# Extra Dirac cones under a periodic gate

**Student:** You claim that a gate pattern repeating along $x$ leaves the speed along $x$ alone and slows electrons along $y$, where the pattern is uniform. That sounds backwards. You also claim that it creates new Dirac points.

**Lecturer:** Both follow from a two-component wave equation. Take as a model of the gated Bi₂Se₃ surface a single cone with

$$H_s=\hbar v(\sigma_y k_x-\sigma_x k_y)+V(x),\qquad k_{x,y}=-i\partial_{x,y}.$$

Here $V$ is the potential energy of an electron, not the gate voltage. It equals $+V_0/2$ for $0<x<L/2$ and $-V_0/2$ for $L/2<x<L$, and repeats with period $L$; $V_0>0$. Energies $E$ are counted from the Dirac point at $V=0$. The steps are sharp, and electrons do not interact.

## Problem 1: Crossing one strip

*Show that $H_s$ has the same energies as $H=\hbar v(\sigma_xk_x+\sigma_yk_y)+V$. Then find the matrix that carries the spinor of $H$ across a strip of width $d$ and constant $V$.*

**Solution.**

**Lecturer:** Let $U=e^{-i\pi\sigma_z/4}$, a quarter turn of the spin about $z$. It gives $U\sigma_xU^\dagger=\sigma_y$ and $U\sigma_yU^\dagger=-\sigma_x$, and it commutes with $V$. Hence $H_s=UHU^\dagger$, and the energies agree. From here on we use $H$.

Since $V$ does not depend on $y$, write $\psi=e^{ik_yy}\chi(x)$, where $k_y$ is now a number. With $\epsilon=(E-V)/\hbar v$,

$$-i\sigma_x\chi'+k_y\sigma_y\chi=\epsilon\chi .$$

Multiply by $i\sigma_x$ and use $\sigma_x\sigma_y=i\sigma_z$:

$$\chi'=M\chi,\qquad M=k_y\sigma_z+i\epsilon\sigma_x .$$

The two Pauli matrices anticommute, so $M^2=k_y^2-\epsilon^2=-\ell^2$ with $\ell^2=\epsilon^2-k_y^2$. The exponential series then splits into even and odd powers:

$$T(d)=e^{Md}=\cos(\ell d)+M\,\frac{\sin(\ell d)}{\ell}.$$

**Student:** And if $k_y^2>\epsilon^2$? Your $\ell$ is imaginary.

**Lecturer:** Both $\cos(\ell d)$ and $\sin(\ell d)/\ell$ are even in $\ell$. Their power series contain $\ell^2$ alone, so they stay real, and the sign chosen for $\ell$ does not matter. At $\ell=0$ the second one equals $d$.

**Student:** At a step I would also match the derivative, as for the Schrödinger equation.

**Lecturer:** This equation is of first order. A finite jump in $V$ makes $\chi'$ jump by a finite amount, so $\chi$ is continuous, and that fixes the solution on the far side. Demanding a continuous derivative too would overdetermine it.

## Problem 2: The Bloch condition

*Join two strips of width $L/2$ and find the relation between $E$, $k_x$ and $k_y$.*

**Solution.**

**Lecturer:** Label the strips 1 and 2, with $V_1=V_0/2$ and $V_2=-V_0/2$. One period is crossed by $T=T_2T_1$. From here on $k_x$ is the Bloch wavevector, with $-\pi/L<k_x\le\pi/L$, and Bloch's theorem demands

$$T\chi(0)=e^{ik_xL}\chi(0).$$

Because $\operatorname{tr}M=0$, each factor has determinant $e^{d\operatorname{tr}M}=1$. So $\det T=1$, the eigenvalues of $T$ are $e^{\pm ik_xL}$, and $\operatorname{tr}T=2\cos(k_xL)$.

In the trace of $T_2T_1$ the terms with a single $M$ vanish. The term with both needs

$$\tfrac12\operatorname{tr}(M_2M_1)=k_y^2-\epsilon_1\epsilon_2 .$$

Therefore

$$\boxed{\cos(k_xL)=\cos\frac{\ell_1L}{2}\cos\frac{\ell_2L}{2}-\frac{\epsilon_1\epsilon_2-k_y^2}{\ell_1\ell_2}\sin\frac{\ell_1L}{2}\sin\frac{\ell_2L}{2}}$$

with $\epsilon_i=(E-V_i)/\hbar v$ and $\ell_i^2=\epsilon_i^2-k_y^2$. Call the right-hand side $F(E,k_y)$.

**Student:** A periodic potential opens gaps. Where are they?

**Lecturer:** Test $k_y=0$. We may choose $\ell_i=\epsilon_i$, since signs do not matter. Then

$$F=\cos\frac{(\epsilon_1+\epsilon_2)L}{2}=\cos\frac{EL}{\hbar v},$$

because the two potentials cancel in the sum. So $E=\pm\hbar v(k_x+2\pi n/L)$ with integer $n$. Along this line there is no gap for any $V_0$, and the speed along $x$ remains $v$.

**Student:** So half of your claim is already there.

**Lecturer:** Yes, for motion straight across the strips. The other half needs $k_y\neq0$.

## Problem 3: All states at zero energy

*Find every $(k_x,k_y)$ at which $E=0$ is allowed.*

**Solution.**

**Lecturer:** Define

$$w=\frac{V_0}{2\hbar v},\qquad u=\frac{wL}{2}=\frac{V_0L}{4\hbar v}.$$

At $E=0$ we have $\epsilon_1=-w$ and $\epsilon_2=+w$. Hence $\ell_1^2=\ell_2^2=\ell^2=w^2-k_y^2$ and $\epsilon_1\epsilon_2=-w^2$. The Bloch condition becomes

$$\cos(k_xL)=\cos^2\frac{\ell L}{2}+\frac{w^2+k_y^2}{\ell^2}\sin^2\frac{\ell L}{2}
=1+2k_y^2\,\frac{\sin^2(\ell L/2)}{\ell^2}.$$

The last step used $w^2+k_y^2=\ell^2+2k_y^2$.

**Student:** The right side is never below 1.

**Lecturer:** That settles the matter. The quotient is the square of a real number, even for imaginary $\ell$. The left side cannot exceed 1, so both sides equal 1. This forces $k_x=0$, together with one of two conditions:

- $k_y=0$, the original point;
- $\sin(\ell L/2)/\ell=0$, which means $\ell=2\pi j/L$ with $j=1,2,\dots$

The second condition gives

$$\boxed{k_x=0,\qquad k_y=\pm K_j,\qquad K_j=\sqrt{\left(\frac{V_0}{2\hbar v}\right)^2-\left(\frac{2\pi j}{L}\right)^2}}$$

**Student:** Why not $j=0$? The sine vanishes there too.

**Lecturer:** It does, but so does $\ell$, and the quotient tends to $L/2$. The right side is then $1+w^2L^2/2$, which is above 1. So $k_y=\pm w$ carries no state at $E=0$.

**Student:** And when does pair $j$ exist?

**Lecturer:** A separate pair needs $K_j$ real and nonzero, so $u>j\pi$, or

$$V_0>\frac{4\pi j\hbar v}{L}.$$

At equality $K_j=0$: the pair sits on the original point. As $V_0$ grows, the two members move apart along $k_y$.

**Student:** You have found points, not cones. The bands could touch in some other way.

**Lecturer:** Agreed. We need the energies close to each point.

## Problem 4: The original cone

*Expand the Bloch condition about $E=k_x=k_y=0$ and read off the two velocities.*

**Solution.**

**Lecturer:** $F$ depends on $k_y$ through $k_y^2$. It is also even in $E$: reversing $E$ turns $\epsilon_1$ into $-\epsilon_2$ and $\epsilon_2$ into $-\epsilon_1$, which swaps the strips. To second order there is thus no linear term and no product $Ek_y$. Two special cases give everything:

- at $k_y=0$, $F=\cos(EL/\hbar v)\simeq1-\tfrac12(EL/\hbar v)^2$;
- at $E=0$, $F\simeq1+2k_y^2\sin^2u/w^2$, since $\ell\to w$.

Set the sum equal to $\cos(k_xL)\simeq1-\tfrac12k_x^2L^2$ and use $wL=2u$:

$$E^2=(\hbar v)^2\left[k_x^2+\left(\frac{\sin u}{u}\right)^2k_y^2\right].$$

So

$$\boxed{v_x=v,\qquad v_y=v\left|\frac{\sin u}{u}\right|}$$

**Student:** At $u=j\pi$ the velocity along $y$ is zero. Is that the value at which pair $j$ starts?

**Lecturer:** The same value. The term in $k_y^2$ vanishes just when $\pm K_j$ merge with the origin.

**Student:** The algebra convinces me, but my objection stands. The strips run along $y$. Why should they slow motion along $y$?

## Problem 5: The reason for the slow direction

*Obtain the same cone from first-order degenerate perturbation theory, for any bounded periodic $V(x)$ with zero mean.*

**Solution.**

**Lecturer:** Start at $k_x=k_y=0$. Then $\sigma_x$ is conserved; let $\sigma_x|s\rangle=s|s\rangle$ with $s=\pm1$. The zero-energy solutions are

$$\chi_s=\frac{1}{\sqrt L}\,e^{-is\varphi(x)}|s\rangle,\qquad \varphi(x)=\frac{1}{\hbar v}\int_0^xV(x')\,dx'.$$

They are periodic because $V$ has zero mean. The other levels at this point lie at $s\hbar v\,2\pi n/L$ with $n\ne0$, so these two states form the whole degenerate set.

Now switch on small wavevectors. The perturbation is $\hbar v(k_x\sigma_x+k_y\sigma_y)$. The first part is diagonal, with elements $\pm\hbar vk_x$, and the phases cancel. The second part flips $s$, so the phases add:

$$\langle\chi_+|\hbar vk_y\sigma_y|\chi_-\rangle=i\hbar vk_y\,g,\qquad g=\frac1L\int_0^Le^{2i\varphi(x)}dx .$$

Diagonalising the two-by-two matrix gives $E=\pm\hbar v\sqrt{k_x^2+|g|^2k_y^2}$.

**Student:** So the gate does not push on motion along $y$. It spoils the overlap that this motion needs.

**Lecturer:** That is the content of $g$. Velocity along $y$ requires mixing of the $s=+1$ and $s=-1$ states, and the gate winds their phases in opposite senses. An average of unit phase factors has modulus at most 1, so $v_y\le v$ for every such $V(x)$.

For our square pattern $\varphi$ rises linearly from 0 to $u$ and then returns linearly to 0. Both halves give the same average:

$$g=\frac1u\int_0^ue^{2i\varphi}d\varphi=e^{iu}\,\frac{\sin u}{u}.$$

Its modulus reproduces Problem 4.

**Student:** Fine. I withdraw "backwards". But I still want to see that the new points are cones.

## Problem 6: The new cones

*Let $u>j\pi$. Expand the Bloch condition about $E=0$, $k_x=0$, $k_y=K_j$.*

**Solution.**

**Lecturer:** Write $\eta=E/\hbar v$, $p=k_y-K_j$ and $\ell=2\pi j/L$. Near the point, let $\ell_iL/2=j\pi+\delta_i$. From $\ell_{1,2}^2=(\eta\mp w)^2-k_y^2$, to first order,

$$\delta_1=-\frac{L}{2\ell}(w\eta+K_jp),\qquad \delta_2=\frac{L}{2\ell}(w\eta-K_jp).$$

The cosines multiply to $1-\tfrac12(\delta_1^2+\delta_2^2)$ and the sines to $\delta_1\delta_2$, because the signs $(-1)^j$ appear twice. Hence, to second order,

$$F-1=-\tfrac12(\delta_1^2+\delta_2^2)+\frac{w^2+K_j^2}{\ell^2}\,\delta_1\delta_2 .$$

**Student:** You replaced $\epsilon_1\epsilon_2-k_y^2$ by its value at the point. Is that allowed?

**Lecturer:** It multiplies $\delta_1\delta_2$, already of second order, so its own change enters at third order. Now insert

$$\delta_1^2+\delta_2^2=\frac{L^2}{2\ell^2}(w^2\eta^2+K_j^2p^2),\qquad
\delta_1\delta_2=\frac{L^2}{4\ell^2}(K_j^2p^2-w^2\eta^2).$$

With $w^2=\ell^2+K_j^2$ the terms combine to

$$F-1=\frac{L^2}{2\ell^4}\left(K_j^4p^2-w^4\eta^2\right).$$

Equate this to $-\tfrac12k_x^2L^2$:

$$E^2=(\hbar v)^2\left[\left(\frac{\ell}{w}\right)^4k_x^2+\left(\frac{K_j}{w}\right)^4p^2\right].$$

Both coefficients are positive, so this is a cone. Since $\ell/w=j\pi/u$,

$$\boxed{v_x^{(j)}=v\left(\frac{j\pi}{u}\right)^2,\qquad v_y^{(j)}=v\left[1-\left(\frac{j\pi}{u}\right)^2\right]}$$

**Student:** The two velocities add up to $v$. And here the speed along $x$ does drop!

**Lecturer:** It does. The protected speed belongs to the line $k_y=0$, where $\sigma_x$ is conserved. At $K_j$ it is not conserved. The cone at $-K_j$ has the same velocities, because $F$ is even in $k_y$.

**Student:** Which direction is faster at a new cone?

**Lecturer:** Just above threshold $j\pi/u$ is close to 1, so $x$ is faster. The two are equal at $u=\sqrt2\,j\pi$, and beyond that $y$ is faster.

## Problem 7: Periodic gates on the Bi₂Se₃ surface

*A gate array of period 40 nm produces a potential-energy difference $V_0$ = 0.16 eV between neighbouring strips. Find all Dirac points at $E=0$ and their velocities. Then find how many new pairs can be created while $E=0$ stays inside the bulk gap everywhere.*

**Solution.**

**Student:** We need $v$.

**Lecturer:** Take an assumed $v$ = 5 × 10⁵ m/s. The velocities and wavevectors we obtain are those of the model surface. For the bulk gap use the compiled value $E_g$ = 0.3 eV (Park, 2016). Assume also that the unshifted Dirac point lies in the middle of this gap, and that the bulk band edges near the surface follow $V(x)$ rigidly.

**Student:** Then $w$ = 0.243 nm⁻¹ and $u$ = 4.86, so $u/\pi$ = 1.55. That lies between 1 and 2, which gives one new pair.

**Lecturer:** Where is it?

**Student:** At $k_x=0$ and $k_y=\pm K_1$, with $K_1$ = 0.186 nm⁻¹. Together with the original point, that makes three Dirac points. Their velocities are:

| Dirac point | $v_x/v$ | $v_y/v$ | $v_x$ (m/s) | $v_y$ (m/s) |
|---|---|---|---|---|
| $k_y=0$ | 1 | 0.203 | 5 × 10⁵ | 1.02 × 10⁵ |
| $k_y=\pm K_1$ | 0.418 | 0.582 | 2.09 × 10⁵ | 2.91 × 10⁵ |

The original cone is steeper along $x$, and the new ones are steeper along $y$.

Do the bands really cross at all three points? The plot shows the two energies nearest $E=0$ against $k_y$, with $k_x=0$, $L$ = 40 nm, $V_0$ = 0.16 eV and $v$ = 5 × 10⁵ m/s. They cross at $k_y=0$ and, more steeply, at $k_y=\pm K_1$, where the table gives a smaller velocity along $x$ than along $y$.

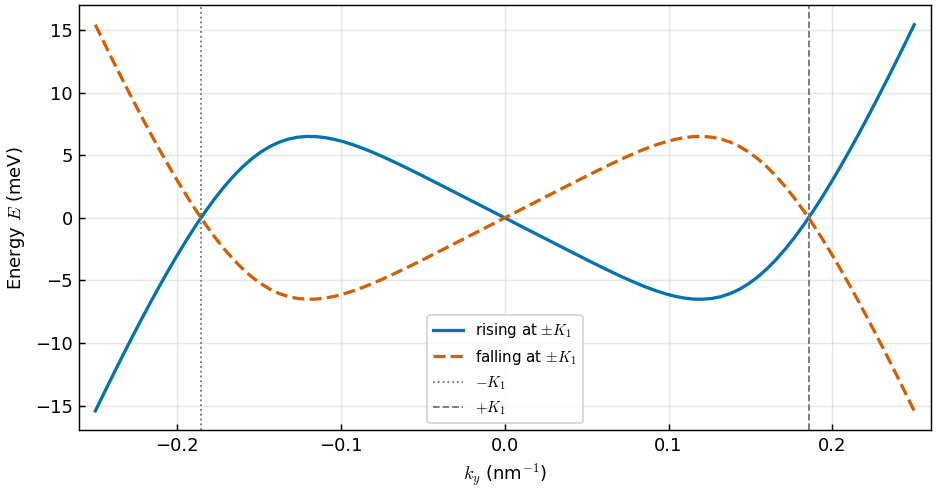

**Lecturer:** Consistent with the criterion: here $u$ exceeds $\sqrt2\,\pi$ = 4.44. Now the bulk gap.

**Student:** In a strip with potential $V_i$ the gap runs from $V_i-E_g/2$ to $V_i+E_g/2$. Zero energy lies inside it in both strips if $V_0/2<E_g/2$, so $V_0<E_g$. Our $V_0$ passes.

**Lecturer:** And the thresholds?

**Student:** They are multiples of $4\pi\hbar v/L$ = 0.103 eV. The second is 0.207 eV and the third 0.310 eV. The gap lies between the second and the third. So at this period I can raise $V_0$ to create a second pair, but not a third.

**Lecturer:** Could a finer gate array still give one pair?

**Student:** The first threshold must lie below $E_g$:

$$L>\frac{4\pi\hbar v}{E_g}.$$

That is 13.8 nm for the assumed $v$. Below this period, the potential needed for a new pair would carry $E=0$ out of the bulk gap in the model.

**Lecturer:** Last question. You want the original cone to have zero velocity along $y$, with the smallest $V_0$ that does it.

**Student:** That needs $\sin u=0$ with $u=\pi$, so $V_0$ = 0.103 eV, the first threshold. Motion along $x$ at $k_y=0$ still has speed $v$. The direction in which the gate varies is the one it leaves alone there.